## Why does ground bounce stop growing in proportion to the number of switching drivers?

**Question**

I am modelling a display-driver output bank in which $N$ = 240 identical pull-down transistors switch together and share $P$ = 4 ground pins. The gate voltage $V_g$ rises from zero to $V_{DD}$ = 3.3 V in $t_r$ = 1 ns, with constant slope $s=V_{DD}/t_r$.

For each transistor I assume a transconductance $K$ = 2 mA/V and a turn-on voltage $V_0$ = 0.6 V. For the pins I assume a self-inductance $L_p$ = 5 nH each and a mutual inductance $M$ = 1 nH between every pair, which combine to $L$ = 2 nH.

With the driver current $I=K(V_g-V_0)$ I get a bounce $L\,d(NI)/dt=NLKs$ = 3.17 V. That exceeds the whole gate overdrive, $V_{DD}-V_0$ = 2.70 V, so the transistors that produce the bounce would be switched off. What is the smallest circuit that shows how the bounce limits itself, and how does its solution carry over to the whole bank?

**Answer**

The bounce raises the sources of the transistors, so it has to appear in the current law. Two drivers on two pins form the smallest circuit that contains this feedback together with a shared ground and coupled pins. Its solution has the same form as that of the whole bank.

### Premises

1. Voltages are measured from the board ground. The on-chip ground is a single node at voltage $V_s$, without capacitance. The pins have no resistance, $0\le M<L_p$, and pin currents count positive from chip to board.
2. Each driver carries
$$I=K\,(V_g-V_0-\lambda V_s)\tag{1}$$
when the bracket is positive, and no current otherwise. The value $\lambda=1$ describes a current set by $V_g-V_s$, and $\lambda>1$ adds a threshold that rises by $(\lambda-1)V_s$. I assume $\lambda$ = 1.2.
3. Equation (1) is taken to hold while the drain voltage satisfies $V_d\ge V_g-V_0$.
4. All gates follow $V_g=st$ until $t_r$ and then stay at $V_{DD}$. All currents are initially zero.

All numbers below belong to this model.

No current flows and $V_s=0$ until the turn-on time $t_0=V_0/s$. Write $u=t-t_0$ for the time since turn-on. The ramp ends at $u=T$, where
$$T=\frac{V_{DD}-V_0}{s}.$$
Here $t_0$ = 0.182 ns and $T$ = 0.818 ns.

### Two drivers on two pins

Both pins have the voltage $V_s$ across them. With a dot for $d/du$, their currents obey
$$V_s=L_p\frac{di_1}{du}+M\frac{di_2}{du}=M\frac{di_1}{du}+L_p\frac{di_2}{du},$$
and current conservation at the ground node gives
$$\frac{i_1+i_2}{2}=I=K(su-\lambda V_s).$$

Subtracting the two pin equations gives $(L_p-M)(\dot i_1-\dot i_2)=0$. The difference of the currents starts at zero and therefore stays zero, so $i_1=i_2=I$. One mode remains:
$$V_s=(L_p+M)\dot I,\qquad I=K(su-\lambda V_s).$$

Eliminating $V_s$ leaves
$$\tau_2\dot I+I=Ksu,\qquad \tau_2=(L_p+M)K\lambda .$$
The current in an inductor is continuous, so $I(0)=0$, and the solution is
$$I=Ks\left[u-\tau_2\left(1-e^{-u/\tau_2}\right)\right].\tag{2}$$
Differentiating and multiplying by $L_p+M$ gives the bounce:
$$V_s=(L_p+M)Ks\left(1-e^{-u/\tau_2}\right).\tag{3}$$

Since $1-e^{-y}<y$ for $y>0$, the current (2) is positive after turn-on. The drivers stay on throughout the ramp, as the use of (1) requires.

With your parameters, $\tau_2$ = 14.4 ps and the prefactor in (3) is 39.6 mV. The ramp continues for 56.8 time constants after turn-on, so this small circuit settles on its plateau. There the current approaches $Ks(u-\tau_2)$: the feedback delays it by $\tau_2$ and leaves its slope at $Ks$.

### Any number of drivers and pins

Let $\mathbf L$ be the symmetric, positive definite inductance matrix of the pins, $\mathbf i$ the column of pin currents and $\mathbf 1$ a column of ones. The pin equations read $\mathbf L\,d\mathbf i/du=V_s\mathbf 1$. Solving for $d\mathbf i/du$ and summing over the pins, whose currents add up to $NI$, gives
$$V_s=L\,\frac{d(NI)}{du},\qquad \frac1L=\mathbf 1^{\mathsf T}\mathbf L^{-1}\mathbf 1 .$$

For equal coupling between all pairs, $\mathbf 1$ is an eigenvector of $\mathbf L$ with eigenvalue $L_p+(P-1)M$. Hence
$$L=\frac{L_p+(P-1)M}{P}=M+\frac{L_p-M}{P},\tag{4}$$
which is the inductance you used.

Inserting (1) gives $V_s=NLK(s-\lambda\dot V_s)$, or
$$\tau\dot V_s+V_s=NLKs,\qquad \tau=NLK\lambda .$$
At turn-on $I=0$ and $V_g=V_0$, so (1) requires $V_s=0$. The solution is
$$\boxed{V_s(t)=NLKs\left[1-\exp\left(-\frac{t-t_0}{NLK\lambda}\right)\right],\qquad t_0\le t\le t_r .}\tag{5}$$

For $N=P=2$, equation (4) gives $NL=L_p+M$, and (5) becomes (3).

Conversely, $N$, $L$ and $K$ enter (5) through their product. The two-driver circuit therefore reproduces the bounce of your bank at every instant of the ramp if its transconductance is raised to
$$K_2=\frac{NLK}{L_p+M},$$
which is 160 mA/V. At the end of the ramp, (3) with $K_2$ gives 1.61 V. Solving the bank's coupled pin equations numerically, without reducing them to one, gives 1.61 V as well.

### Why your estimate is too high

Your value $NLKs$ is the plateau of (5). The bank has $\tau$ = 1.15 ns, which is longer than $T$, so the ramp ends before the plateau is approached. The initial slope of (5) is $s/\lambda$, independent of $N$, $L$ and $K$: adding drivers raises the plateau and lengthens the time constant in the same proportion.

After the ramp, $V_g$ is constant and $\tau\dot V_s+V_s=0$. The bounce then decays as $e^{-(t-t_r)/\tau}$ for as long as premise 3 holds, so its peak in this interval lies at $t_r$. With $x=T/\tau$,
$$V_{\rm pk}=NLKs\left(1-e^{-x}\right)=\frac{V_{DD}-V_0}{\lambda}\,f(x),\qquad f(x)=\frac{1-e^{-x}}{x}.\tag{6}$$

Because $f(x)=\int_0^1e^{-xy}\,dy$, the function $f$ falls monotonically from 1 to 0 as $x$ grows. The peak is thus below both $NLKs$ and the ceiling $(V_{DD}-V_0)/\lambda$ = 2.25 V. It tends to the first for $x\to\infty$, where it is proportional to $N$, and to the second for $x\to0$, where it is independent of $N$.

At how many drivers does the proportional growth give out? The plot shows the peak (6) and your estimate $NLKs$ against $N$ on logarithmic axes, for your 4 pins ($L$ = 2 nH) and with the ramp and the driver parameters held fixed. The peak follows the estimate for small banks and bends over toward the ceiling around $N=T/(LK\lambda)$, about 170, where $\tau=T$ and the estimate crosses the ceiling; your 240 drivers are already past this point.

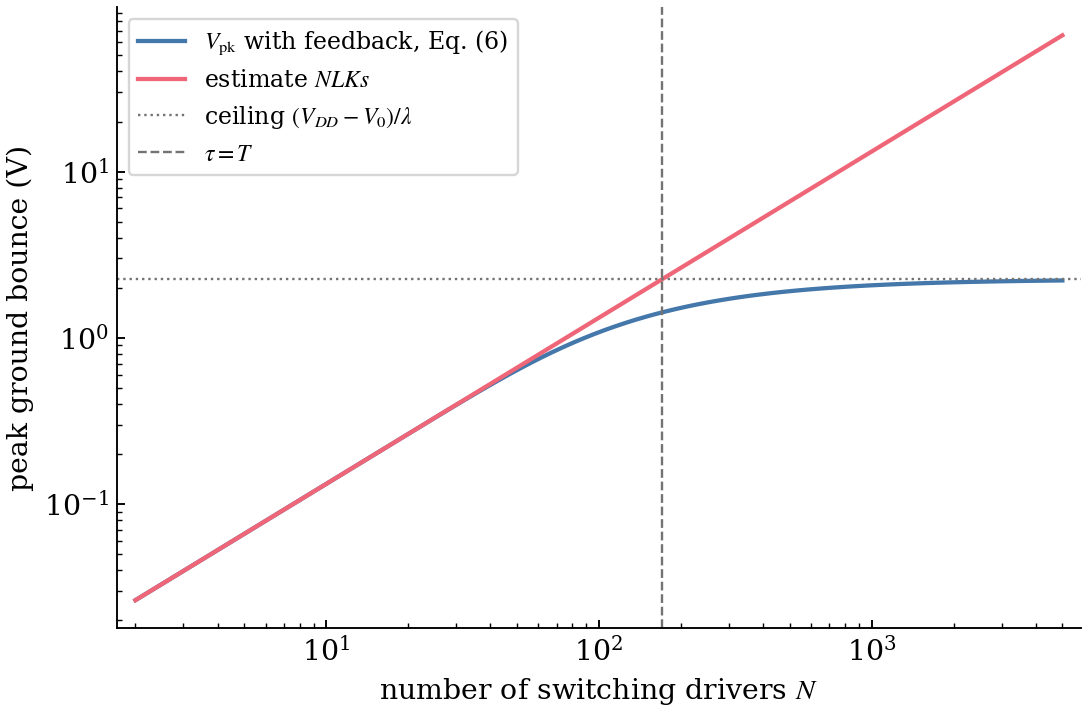

Equations (4) and (6) give:

| $N$ | $P$ | $L$ (nH) | $x$ | $NLKs$ (V) | $V_{\rm pk}$ (V) |
|---|---|---|---|---|---|
| 2 | 2 | 3 | 56.8 | 0.0396 | 0.0396 |
| 240 | 1 | 5 | 0.284 | 7.92 | 1.96 |
| 240 | 2 | 3 | 0.473 | 4.75 | 1.79 |
| 240 | 4 | 2 | 0.710 | 3.17 | 1.61 |
| 240 | 8 | 1.50 | 0.947 | 2.38 | 1.45 |
| 240 | $\to\infty$ | 1 | 1.42 | 1.58 | 1.20 |

Going from one pin to eight lowers the inductance by 70% and the peak by 26%. With the assumed equal coupling, $L$ stays above $M$, so no number of pins brings the peak below the last row.

The same feedback reduces the drive. At $t_r$, equation (1) gives 1.53 mA per driver in your bank, against 5.40 mA with an ideal ground.

### Meeting a bounce limit

Suppose the peak must not exceed $V_b$ = 0.5 V. By (6) this requires $x\ge x_b$, where $f(x_b)=\lambda V_b/(V_{DD}-V_0)$. The root is $x_b$ = 4.45. If $n$ drivers switch and the rest carry no current, the condition becomes
$$n\le\frac{T}{x_bLK\lambda},$$
which allows 38 simultaneous drivers on your 4 pins.

### Checking the drain condition

Assume that each output is a capacitance $C$ = 20 pF, initially charged to $V_{DD}$; in the two-driver equivalent, scale it by $K_2/K$. Since $V_s\ge0$, the current is at most $Ksu$, and the output falls during the ramp by at most $\frac{1}{2}KsT^{2}/C$ = 0.110 V. This is less than $V_0$, so $V_d>V_{DD}-V_0\ge V_g-V_0$. Premise 3 therefore holds up to $t_r$ for every row of the table.